Dear colleague,

The first calculation below is wrong. It imposes no slip on the steady flow outside the viscous wall layers, and it concludes that a standing sound wave drives no circulation between your wafers. Following it down to the wafer surface exposes the error and supplies the correct boundary condition.

\textbf{Premises.} Two rigid, fixed wafers lie at $y=\pm H$, and nothing depends on the third coordinate. The liquid is a single phase of mean density $\rho$ and constant viscosity $\mu=\rho\nu$. Its pressure is a function of its density, with sound speed $c$. Angle brackets denote the mean over a period at a fixed point. Subscript 1 marks the oscillation, subscript 2 the mean at second order in its amplitude, and a prime means $d/dx$. At angular frequency $\omega$ the wall layers have thickness $\delta=\sqrt{2\nu/\omega}$. In the rest of the gap, the core, I take a lossless, irrotational standing wave along $x$,
\begin{equation}
u_1=U(x)\cos\omega t,\qquad U=U_0\sin kx,\qquad p_1=-\rho cU_0\cos kx\,\sin\omega t,
\label{wave}
\end{equation}
with $k=\omega/c=2\pi/\lambda$ and $U_0\ll c$. I work to leading order in $\delta/H$ and $kH$, and drop the inertia of the steady flow, whose speed is to be small compared with $\nu/H$. That flow shares the symmetry of the wave: its $x$ component is even in $y$ and vanishes on the nodal plane $x=0$.

\textbf{The wrong attempt.} The wave acts on the mean flow through the force density $-\rho\nabla\cdot\langle\mathbf v_1\mathbf v_1\rangle$, where $\mathbf v_1$ is the oscillating velocity vector. In the core, $\rho\,\partial_t\mathbf v_1=-\nabla p_1$, $\partial_tp_1=-\rho c^2\nabla\cdot\mathbf v_1$ and $\nabla\times\mathbf v_1=0$. These relations turn the force into a gradient, which joins the mean pressure in
\begin{equation}
P=p_2+\frac{\rho}{2}\langle|\mathbf v_1|^2\rangle-\frac{\langle p_1^2\rangle}{2\rho c^2}.
\label{pressure}
\end{equation}
In a thin gap $P$ is uniform in $y$, and the steady core velocity $u(x,y)$ along $x$ obeys
\begin{equation}
\mu\,\partial_y^2u=P'.
\label{core}
\end{equation}
Density and velocity oscillate a quarter period apart in the core, so the wave carries no mean mass flux there. By mass conservation the steady flux is the same at every $x$, and it vanishes at $x=0$. Dropping the share of the layers, which is of relative order $\delta/H$, we have
\begin{equation}
\int_{-H}^{H}u\,dy=0.
\label{flux}
\end{equation}
Now I argue that a viscous liquid sticks to a solid and that the layers are thin, and write
\begin{equation}
u(x,\pm H)=0\qquad\text{(wrong)}.
\label{fault}
\end{equation}
Equation~\eqref{core} then gives $u=P'(y^2-H^2)/(2\mu)$, with flux $-2P'H^3/(3\mu)$. Equation~\eqref{flux} forces $P'=0$, and therefore
\begin{equation}
u=0\quad\text{throughout the core}\qquad\text{(wrong)}.
\label{rest}
\end{equation}

\textbf{The symptom.} Let us continue this answer through a wall layer. Put $z=H-|y|$ and $\eta=z/\delta$, and let $w_1$ be the velocity along $z$. Pressure and density are uniform across the layer, so the linear momentum and continuity equations read
\begin{equation}
\partial_tu_1=-\omega U\sin\omega t+\nu\,\partial_z^2u_1,\qquad
\partial_xu_1+\partial_zw_1=U'\cos\omega t.
\end{equation}
The solution that vanishes on the wafer, and whose $u_1$ joins \eqref{wave}, is
\begin{equation}
\begin{aligned}
u_1&=U\left[\cos\omega t-e^{-\eta}\cos(\omega t-\eta)\right],\\
w_1&=\frac{\delta U'}{2}\left[\cos\omega t+\sin\omega t-e^{-\eta}\bigl(\cos(\omega t-\eta)+\sin(\omega t-\eta)\bigr)\right].
\end{aligned}
\end{equation}
Averaging the products gives
\begin{equation}
\langle u_1^2\rangle=\frac{U^2}{2}\,g,\qquad
\langle u_1w_1\rangle=\frac{\delta UU'}{4}\,g,\qquad
g=1-2e^{-\eta}\cos\eta+e^{-2\eta}.
\end{equation}
From \eqref{wave} and \eqref{pressure}, $P'=p_2'+\rho UU'$. The mean momentum balance for the total steady velocity $u_2$ in the layer is thus
\begin{equation}
\mu\,\partial_z^2u_2=p_2'+\rho\,\partial_x\langle u_1^2\rangle+\rho\,\partial_z\langle u_1w_1\rangle=P'+\rho UU'f(\eta),
\label{layer}
\end{equation}
where
\begin{equation}
f=g-1+\frac14\frac{dg}{d\eta}=\frac12\left[e^{-2\eta}+e^{-\eta}(\sin\eta-3\cos\eta)\right].
\end{equation}
The core flow $u$ accounts for the term $P'$ in \eqref{layer}. Since $\delta^2/\nu=2/\omega$, the remainder is $(UU'/\omega)\,h(\eta)$ with $d^2h/d\eta^2=2f$. It must decay towards the core, which fixes both integration constants:
\begin{equation}
u_2=u+\frac{UU'}{\omega}\,h(\eta),\qquad
h=\frac14e^{-2\eta}+\frac12e^{-\eta}(\cos\eta+3\sin\eta).
\label{total}
\end{equation}
Now $h(0)=3/4$. If the core is at rest, as \eqref{rest} claims, the mean velocity on the wafer itself is
\begin{equation}
u_2\big|_{z=0}=\frac{3UU'}{4\omega}=\frac{3U_0^2}{8c}\sin 2kx\qquad\text{(wrong)}.
\end{equation}
The liquid slides along the solid, in contradiction with the very principle I invoked. The viscosity has cancelled from this sliding speed, so making the layer thinner does not reduce it.

\textbf{The faulty line.} It is \eqref{fault}. No slip is a condition on the total velocity $u_2$, and I applied it to the core part $u$. A force density of order $\rho UU'$, resisted by viscosity over a thickness $\delta$, produces a velocity step of order $UU'\delta^2/\nu=2UU'/\omega$. This step survives as $\delta\to0$, and \eqref{fault} discards it.

\textbf{The mended derivation.} Setting $u_2=0$ at $z=0$ in \eqref{total} requires the core flow, extrapolated to either wafer, to take the limiting velocity
\begin{equation}
u(x,\pm H)=u_L(x)=-\frac{3UU'}{4\omega}=-\frac{3U_0^2}{8c}\sin 2kx.
\label{limit}
\end{equation}
Equations~\eqref{core} and \eqref{flux} stand. The even solution of \eqref{core} is $u=A+By^2$. Zero flux gives $A=-BH^2/3$, and \eqref{limit} then gives $B=3u_L/(2H^2)$. The result is Rayleigh's streaming profile,
\begin{equation}
u=\frac{u_L}{2}\left(\frac{3y^2}{H^2}-1\right),\qquad P'=\frac{3\mu u_L}{H^2}.
\label{profile}
\end{equation}
The midplane velocity is $-u_L/2$, and the flow reverses at $|y|=H/\sqrt3$. Continuity supplies the steady velocity along $y$,
\begin{equation}
v=\frac{u_L'}{2}\,y\left(1-\frac{y^2}{H^2}\right),
\end{equation}
which vanishes at both wafers. Just outside the layers the liquid moves towards the velocity nodes of the wave, and along the midplane it returns towards the antinodes. Each half of the gap holds closed cells of length $\lambda/4$. With $u_m=3U_0^2/(8c)$, integration of \eqref{profile} from the midplane to the reversal point, at $x=\lambda/8$, gives the flux per unit width circulating in one cell:
\begin{equation}
Q=\frac{u_mH}{3\sqrt3}.
\end{equation}

\textbf{The size of the error.} Your wafers stand at a pitch of 5 mm in water driven at 40 kHz. I represent the water by a model liquid with assumed values $\rho$ = 1000 kg/m$^3$, $c$ = 1500 m/s and $\nu$ = 1 mm$^2$/s. I also assume a wafer thickness of 0.8 mm and a pressure amplitude $\rho cU_0$ of 50 kPa. The numbers that follow belong to this model.

The half gap is $H$ = 2.10 mm, the layer thickness is $\delta$ = 2.82 $\mu$m, and the wavelength is $\lambda$ = 37.5 mm. The oscillation amplitude is $U_0$ = 33.3 mm/s, and the streaming Reynolds number is $u_mH/\nu$ = 0.00058.

Consider the section $x=\lambda/8$, which lies 4.69 mm from a velocity node. The wrong attempt predicts rest across the core. Equation~\eqref{profile} gives 0.278 $\mu$m/s towards the node just outside the layers and 0.139 $\mu$m/s away from it on the midplane. The reversal lies 1.21 mm from the midplane, or 0.888 mm from each wafer, and each cell circulates $Q$ = 112 $\mu$m$^2$/s. The error is the whole of this flow, and it grows as the square of the pressure amplitude.

The same velocity step crosses the wall layer in both solutions, but the wrong one slides along the wafer at 0.278 $\mu$m/s and comes to rest in the core, whereas the mended one starts from rest, falls to about $u_L$ just outside the layer and reverses before the midplane. The figure shows the total mean velocity \eqref{total} at $x=\lambda/8$ for your gap and a pressure amplitude of 50 kPa, counted positive away from the node. The distance $z$ runs from near the wafer to the midplane on a logarithmic scale, so that layer and core are both visible.

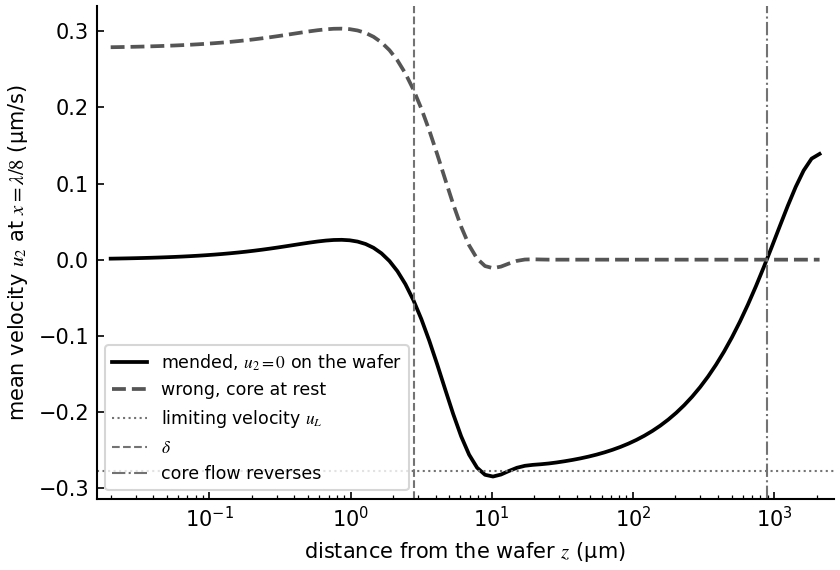

Since $kH$ = 0.352 here, I also check what the thin-gap premise does to the midplane value. Without that premise, the stream function $\psi$ of the core Stokes flow is biharmonic. The solution that varies as $\sin 2kx$, is odd in $y$ and vanishes on both wafers is
\begin{equation}
\psi\propto\sin 2kx\,\bigl(y\sinh s\cosh 2ky-H\cosh s\sinh 2ky\bigr),\qquad s=2kH.
\end{equation}
With $u=\partial_y\psi$ and the condition \eqref{limit},
\begin{equation}
\frac{u(x,0)}{u_L}=\frac{\sinh s-s\cosh s}{\sinh s\cosh s-s}.
\end{equation}
This ratio tends to $-1/2$ as $s\to0$ and equals $-0.476$ for your gap. The midplane speed at $x=\lambda/8$ is then 0.132 $\mu$m/s, which is 4.8 percent below the thin-gap value, whereas the no-slip condition \eqref{fault} makes it zero.